# Finding the selectivity window in HCl pressure from two sets of balance points

Silicon is deposited from dichlorosilane (DCS) at 1073 K. A flat silicon seed lies open beside Si₃N₄, which carries silicon nuclei with a radius of curvature $r=$ 2 nm. In a certain range of HCl pressure the seed grows while the nuclei shrink. From readings of the two edges of this range you will infer the equilibrium constant $K$ and the surface energy $\gamma$.

## The premises

- Silicon enters and leaves the solid through one reaction, $\mathrm{SiH_2Cl_2(g)\rightleftharpoons Si(s)+2\,HCl(g)}$.
- The gases are ideal, and $P_D$ (DCS) and $P_H$ (HCl) are their partial pressures at the surface.
- Seed and nuclei are the same unstrained, incompressible solid with volume $\Omega$ per atom.
- The nuclei are spherical caps with a fixed contact angle $\theta$. Their surface energy $\gamma$ is isotropic and independent of radius and gas pressures.

With these premises $K=P_H^2/P_D$ at equilibrium with flat silicon, so $K$ has the dimension of a pressure.

## Step 1: what curvature costs

**Predict:** does the contact angle on the nitride change the chemical potential of a cap of given $r$?

Let $u=\cos\theta$, with $-1<u<1$. The cap has volume

$$V=\frac{\pi r^3}{3}(1-u)^2(2+u).$$

Its free surface has area $2\pi r^2(1-u)$ and its base has area $\pi r^2(1-u^2)$. By Young's law, replacing nitride–gas surface by nitride–silicon interface changes the energy by $-\gamma u$ per area. The total surface energy is therefore

$$E=\pi r^2\gamma\left[2(1-u)-u(1-u^2)\right]=\pi r^2\gamma(1-u)^2(2+u).$$

At fixed $\theta$ the angular factor cancels in the derivative:

$$\frac{dE}{dV}=\frac{2\gamma}{r},\qquad \mu_{\rm Si}(r)=\mu_{\rm Si}(\infty)+\frac{2\gamma\Omega}{r}.$$

So the answer is no: at given $r$, the angle drops out.

## Step 2: the two edges

The free energy released per deposited atom is

$$A(r)=kT\ln\frac{K P_D}{P_H^2}-\frac{2\gamma\Omega}{r}.$$

With a single reaction, silicon deposits if $A>0$ and is etched if $A<0$.

**Predict:** the curvature term contains a factor 2. Will it survive in the HCl pressure at balance?

Set $A=0$. Two HCl molecules form per silicon atom, so the logarithm contains $P_H^2$, and taking the root removes the 2. The balance pressures of seed and nuclei are

$$P_f=\sqrt{KP_D},\qquad P_n=\sqrt{KP_D}\,e^{-G},\qquad G=\frac{\gamma\Omega}{rkT}.$$

The seed grows and the nuclei shrink for

$$\sqrt{KP_D}\,e^{-G}<P_H<\sqrt{KP_D}.$$

The ratio of the edges is $e^{G}$. As a nucleus shrinks at fixed gas pressures, $2\gamma\Omega/r$ rises and $A$ becomes more negative, so within the model the shrinkage continues.

## Step 3: the data

The following readings were made up for this exercise and rounded as data are. Each balance point is the HCl pressure at which the growth rate changes sign.

| $P_D$ (Pa) | $P_f$, seed (Pa) | $P_n$, nuclei (Pa) |
|---:|---:|---:|
| 10 | 297 | 131 |
| 20 | 405 | 180 |
| 40 | 590 | 264 |
| 80 | 815 | 369 |

Each HCl reading has an independent relative standard error $s=$ 2 %, rounding included. The DCS pressures are taken as free of random error. The radius has a relative standard error $s_r=$ 5 %, common to all rows. The temperature is taken as exact.

**Predict:** what slope should $\ln P_H$ at balance have against $\ln P_D$?

Both edges require $1/2$. Straight-line fits give 0.491 for the seed and 0.503 for the nuclei, each with standard error $s/\sqrt{\sum(x_i-\bar x)^2}=$ 0.013, where $x_i=\ln P_{D,i}$. Both slopes agree with $1/2$ within one standard error, so we fix the slope at $1/2$ and fit the two remaining parameters.

## Step 4: inferring the parameters

**Predict:** which combination of the two readings in a row is free of $K$?

It is their ratio, since $\ln(P_f/P_n)=G$. With equal errors in the logarithms, least squares gives averages over the $N=4$ rows:

$$\ln \frac{K}{P_0}=\frac1N\sum_i\ln\frac{P_{f,i}^2}{P_{D,i}P_0},\qquad G=\frac1N\sum_i\ln\frac{P_{f,i}}{P_{n,i}},$$

where $P_0=1$ Pa makes the arguments dimensionless. The results are

- $K=$ 8.50 kPa,
- $G=$ 0.807, hence an edge ratio $e^G=$ 2.24.

To turn $G$ into a surface energy we need $\Omega$. With an assumed atomic volume of 0.02 nm³,

$$\gamma=\frac{rkT}{\Omega}\,G=\text{1.19 J/m}^2.$$

This $\gamma$ belongs to the model, because it scales as $1/\Omega$. The product $\gamma\Omega=$ 74.6 meV $\times\,r$ does not depend on the assumed volume.

## Step 5: carrying the errors through

To first order, an HCl reading with relative error $s$ has an error $s$ in its logarithm. The averages then give

$$\operatorname{var}(\ln K)=\frac{4s^2}{N},\qquad \operatorname{var}(G)=\frac{2s^2}{N},\qquad \operatorname{cov}(\ln K,G)=\frac{2s^2}{N}.$$

The covariance arises because both estimates use the seed readings. For four rows, $K$ has a relative standard error of 2.0 %, and $G$ has an absolute standard error of 0.014.

The radius error is independent of the pressure errors, so

$$\left(\frac{\delta\gamma}{\gamma}\right)^2=s_r^2+\left(\frac{\delta G}{G}\right)^2.$$

This gives $\delta\gamma=$ 0.063 J/m² at the assumed $\Omega$. The pressure readings contribute 1.8 % to the relative error, less than the radius does.

**Predict:** suppose the HCl gauge multiplies every pressure by the same factor $b$. Which parameter is spoiled?

The factor cancels in $P_f/P_n$, so $G$ and $\gamma$ are unchanged. The inferred $K$ is multiplied by $b^2$. A common factor $d$ in the DCS readings divides the inferred $K$ by $d$ and also leaves $G$ unchanged.

## Step 6: using the fit at a new DCS pressure

Take $P_D=$ 30 Pa. The fitted window runs from 225 Pa to 505 Pa of HCl.

The plot below shows both fitted edges against the DCS pressure, together with the readings from Step 3, at $T=$ 1073 K and $r=$ 2 nm. The selectivity window is the band between the two lines. On these logarithmic axes the lines are parallel with slope $1/2$, so the window moves to higher HCl pressure as $P_D$ rises while the edge ratio stays at 2.24.

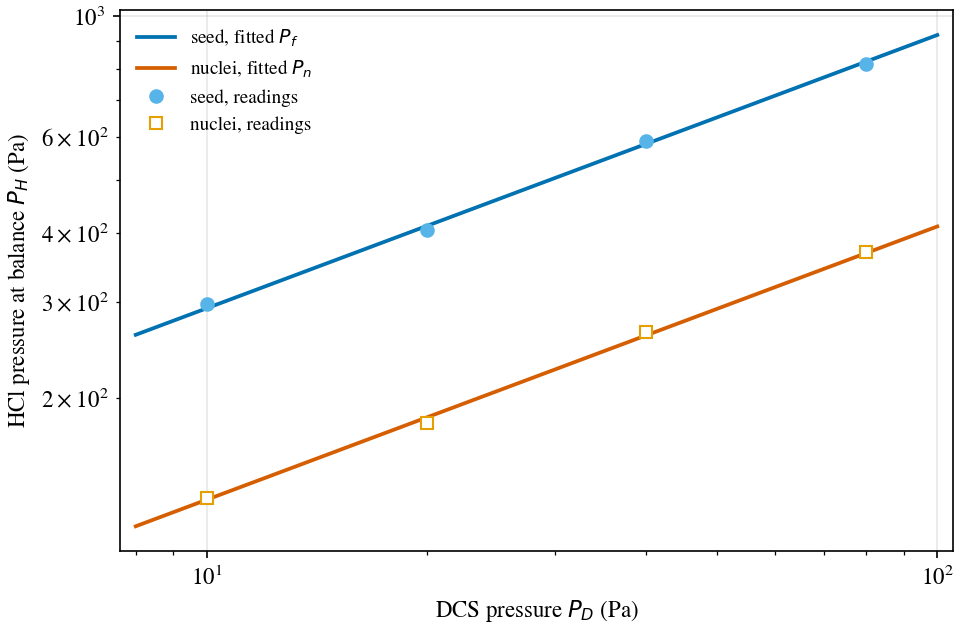

**Predict:** is the lower edge less certain than the upper one, since it needs two fitted parameters?

Its logarithm contains $\tfrac12\ln K-G$, so its variance is

$$\frac14\frac{4s^2}{N}+\frac{2s^2}{N}-\frac{2s^2}{N}=\frac{s^2}{N}.$$

The upper edge has the same variance. Each edge therefore has a relative standard error of 1.0 %. Leaving out the covariance would give $3s^2/N$ for the lower edge. The radius error does not enter this prediction for the same population of nuclei, because $G$ was inferred directly from their balance points.

Now set the HCl pressure to the geometric mean of the edges, 337 Pa. The radius at which a nucleus is in balance follows from $A(r_c)=0$:

$$r_c=\frac{\gamma\Omega}{kT\ln(\sqrt{KP_D}/P_H)}.$$

At the geometric mean the logarithm equals $G/2$, so $r_c=2r=$ 4 nm. In the model, nuclei below this radius shrink, larger ones grow, and the flat seed grows.